IMAGE CHARGE AT A PLANAR DIELECTRIC BOUNDARY
Margin comments with two derivations

THE LINES UNDER COMMENT

Medium 1 (relative permittivity ε₁) fills z > 0 and medium 2 (ε₂) fills z < 0. A free charge q rests on the z axis at z = h > 0. With ρ the distance from the axis, let

R₁ = √(ρ² + (z − h)²),  R₂ = √(ρ² + (z + h)²),  Δ = (ε₁ − ε₂)/(ε₁ + ε₂).

Line 1. For z > 0: φ₁ = (q/R₁ + q′/R₂)/(4πε₀ε₁), with q′ = Δq.
Line 2. For z < 0: φ₂ = q″/(4πε₀ε₂R₁), with q″ = 2ε₂q/(ε₁ + ε₂).
Line 3. The boundary contributes the energy W = qq′/(16πε₀ε₁h).

Comment 1, on the conventions. Units are SI. Both permittivities are positive constants, D = ε₀εE holds on each side, and the plane carries no free charge. The potential vanishes at infinity. W is the reversible work at fixed temperature, counted from W = 0 at h → ∞.

Comment 2, on the infinity at the charge. The term q/R₁ diverges at the charge itself. For energies and forces, therefore, let q be spread with spherical symmetry over a ball of radius less than h. Outside the ball its direct field is that of a point charge. The energy of the ball in its own direct field does not depend on h, so it drops out of W. The potential due to the boundary is harmonic inside the ball, so its average over the charge equals its value at the centre. The same holds for each Cartesian component of the corresponding field. Point-charge formulas may then be evaluated at the centre.

FIRST DERIVATION: WAVES ALONG THE PLANE, THEN CHARGING

Comment 3, on where the form of the potential comes from. No image is assumed here. Axial symmetry allows the expansion

φ(ρ, z) = ∫₀^∞ J₀(kρ) u(k, z) dk.

The point source has the expansion δ²(ρ) = (1/2π) ∫₀^∞ J₀(kρ) k dk. With C = q/(4πε₀ε₁), Poisson's equation in medium 1 becomes, for each k,

∂²u/∂z² − k²u = −2kC δ(z − h).

The function C exp(−k|z − h|) solves this, because its slope jumps by −2kC at z = h. In medium 2 the right-hand side is zero. The solutions that do not grow away from the plane are

z > 0: u = C exp(−k|z − h|) + A exp(−kz),
z < 0: u = B exp(kz).

Comment 4, on the two matching conditions. Write S = C exp(−kh) for the direct wave at the plane. Continuity of φ gives

S + A = B.

Just above the plane the direct wave has slope +kS and the added wave has slope −kA. Continuity of the normal component of D, after division by the common factor k, gives

ε₁(S − A) = ε₂B.

Eliminating B gives ε₁(S − A) = ε₂(S + A), hence

A = ΔS,  B = (1 + Δ)S = 2ε₁S/(ε₁ + ε₂).

Comment 5, on why a point image appears. The factor Δ does not contain k, so it leaves the integral. What remains is the integral of J₀(kρ) exp(−ka) with a > 0. Insert J₀(kρ) = (1/π) ∫₀^π cos(kρ cos θ) dθ and integrate over k first:

∫₀^∞ J₀(kρ) exp(−ka) dk = (1/π) ∫₀^π a dθ/(a² + ρ² cos²θ) = 1/√(ρ² + a²).

For the added wave above the plane a = z + h, which gives ΔC/R₂. This is the image term of Line 1. Below the plane a = h − z, and the square root is R₁. There

φ₂ = [2ε₁/(ε₁ + ε₂)] C/R₁ = 2q/[4πε₀(ε₁ + ε₂)R₁],

which is Line 2 after numerator and denominator are multiplied by ε₂.

Comment 6, on the factor one half in the energy. Hold h fixed and let the charge grow as λq, with λ running from 0 to 1. By linearity the boundary's potential at the charge is λq′/(4πε₀ε₁·2h). The work done against it is

W = ∫₀¹ q · λq′/(8πε₀ε₁h) dλ = qq′/(16πε₀ε₁h).

This is Line 3. The half comes from the integral of λ: the boundary's potential grows together with the charge that causes it.

SECOND DERIVATION: BOUND CHARGE ON THE PLANE, THEN FORCE

Comment 7, on which charges exist. Now replace the dielectrics by all their charges, free and bound, acting through Coulomb's law in vacuum. Inside medium 1, Gauss's law for D = ε₀ε₁E shows that the total charge density is the free density divided by ε₁. The free charge and its bound cloud together therefore act as q/ε₁. Elsewhere inside the two media the total charge density is zero. What remains is a bound layer of surface density σ(ρ) on the plane.

Comment 8, on why σ follows from a local equation. Let s = √(ρ² + h²). At the plane, q/ε₁ produces the normal field

E₀ = −qh/(4πε₀ε₁s³).

Charges elsewhere on a flat layer produce no normal field at a given point of that layer. The layer's own normal field is thus +σ/(2ε₀) just above and −σ/(2ε₀) just below. Continuity of the normal component of D requires

ε₁[E₀ + σ/(2ε₀)] = ε₂[E₀ − σ/(2ε₀)].

Solving for σ gives

σ = −2ε₀ΔE₀ = Δqh/(2πε₁s³).

The integral of h/(2πs³) over the plane is 1, so the layer carries the total charge Q = Δq/ε₁ = q′/ε₁.

Comment 9, on how a spread layer imitates a point. Consider

V = Q/[4πε₀√(ρ² + (|z| + h)²)].

Above the plane this is the potential of a point charge at z = −h, and below it that of a point charge at z = +h. In each half-space the apparent source lies on the other side, so V is harmonic there. V is continuous at z = 0, and its normal field jumps by

2 · Qh/(4πε₀s³) = σ/ε₀.

The Coulomb potential of the layer has the same jump. The difference of the two potentials is then harmonic in all space and vanishes at infinity, so it is zero. V is the layer's potential.

Comment 10, on assembling the two sides. Above the plane, q/ε₁ and V add up to Line 1. Below the plane both have the distance R₁ in the denominator, and their charges add up to

q/ε₁ + Δq/ε₁ = 2q/(ε₁ + ε₂) = q″/ε₂.

This is Line 2.

Comment 11, on the force inside a dielectric. Should the field act on q or on q/ε₁? The reversible work for a change δg of the free charge density g is ∫ φ δg d³r. A shift of the ball by dh along z has δg = −(∂g/∂z) dh. Integration by parts turns the work into −dh ∫ gE_z d³r. The force conjugate to h is therefore the free charge times the field. The direct field of the ball gives no net force by symmetry, which leaves the layer:

F = q ∫₀^∞ [σ(ρ)/(4πε₀)] (h/s³) 2πρ dρ = qq′/(16πε₀ε₁h²).

Positive F points away from the boundary.

Comment 12, on the energy from the force. An external agent brings the charge slowly from infinity to h. At each distance x the layer has the form belonging to that x. The work supplied is

W = ∫_h^∞ qq′/(16πε₀ε₁x²) dx = qq′/(16πε₀ε₁h),

which is Line 3 again, obtained without the charging argument. The product of q and the boundary's potential at h is 2W. That product would be the work of bringing q up to a layer frozen in its final form.

WHAT EACH ROUTE ASSUMES

Comment 13, on the shared premises. Both routes use a charge at rest, two homogeneous isotropic linear media filling the half-spaces, a sharp flat boundary without free charge, and a potential that vanishes at infinity.

Comment 14, on the first route. It needs a boundary that is uniform along the plane, so that each k can be matched separately. It needs permittivities independent of k, so that Δ can leave the integral. The energy step needs a response proportional to λ. Bound charge is never mentioned.

Comment 15, on the second route. It needs Coulomb's law for the sum of free and bound charge, and homogeneity on each side, so that the remaining bound charge sits on the plane. Flatness makes the equation for σ local. The energy step needs the reversible-work formula and a displacement slow enough for the layer to follow. No expansion in waves is used.

A CARRIER IN GaAs BELOW A VACUUM SURFACE

Comment 16, on the sign and size. Treat the carrier as a fixed point charge q = ±e in a continuum with the static dielectric constant of GaAs, ε₁ = 12.87 at 300 K (compiled value, Rakita 2019). Medium 2 is vacuum, ε₂ = 1. Then

q′/q = 0.856,
q″/q = 0.144.

The image has the sign of the carrier, so the surface repels it. Since W contains q², an electron and a hole have the same W in this model. At h = 5 nm,

W = 4.79 meV.

Setting W = k_BT at 300 K gives h = 0.926 nm. Because W varies as 1/h, it is smaller than k_BT at every greater depth.

Comment 17, on moving the charge to the other side. For a charge in medium 2 at the same distance, exchange ε₁ and ε₂ in Line 3. The numerator changes sign and the screening factor ε₁ becomes ε₂, so

W(in medium 2)/W(in medium 1) = −ε₁/ε₂.

For a charge ±e in the vacuum, 5 nm from the GaAs surface, this gives W = −61.6 meV. The surface repels the charge inside and attracts the charge outside.

Comment 18, on two limits. For ε₂ = ε₁ the image q′ vanishes, q″ equals q, and W is zero. For ε₂ → ∞ at fixed ε₁, q′ → −q and W → −q²/(16πε₀ε₁h), which is the energy of a charge in medium 1 facing a grounded conducting plane.

ε₂ is varied in the plot of W for a charge ±e held at h = 5 nm in medium 1 with ε₁ = 12.87. The energy falls as ε₂ grows, passes through zero at ε₂ = ε₁, where repulsion turns into attraction, and levels off towards the value for a conducting plane.

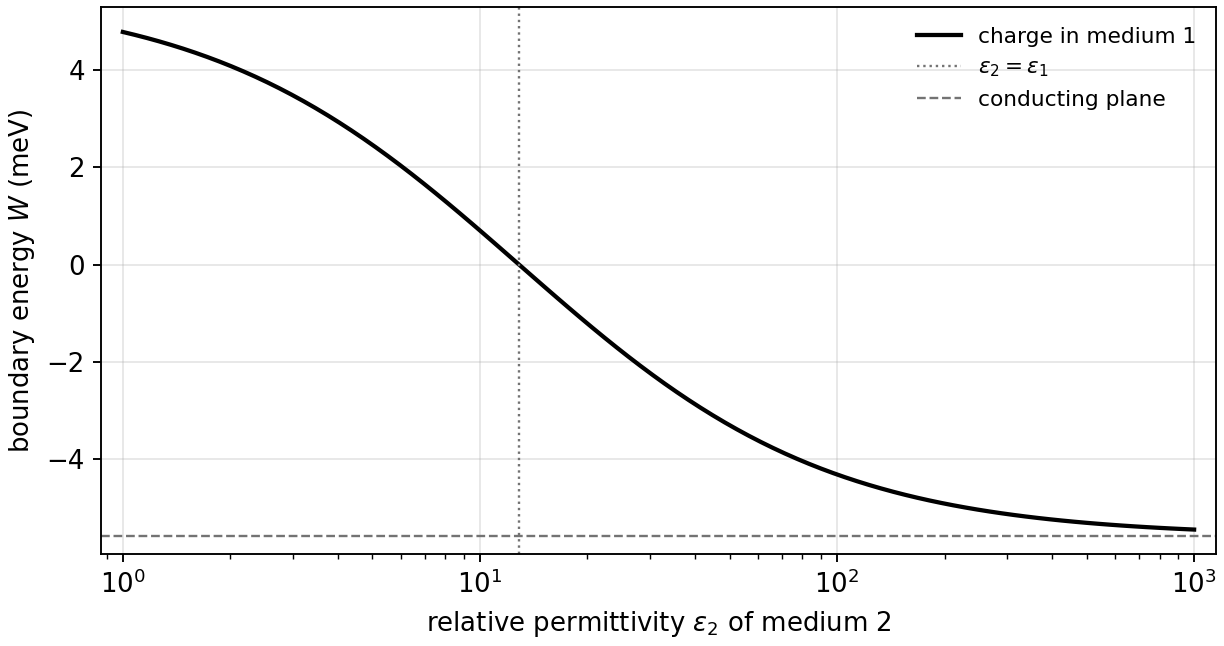

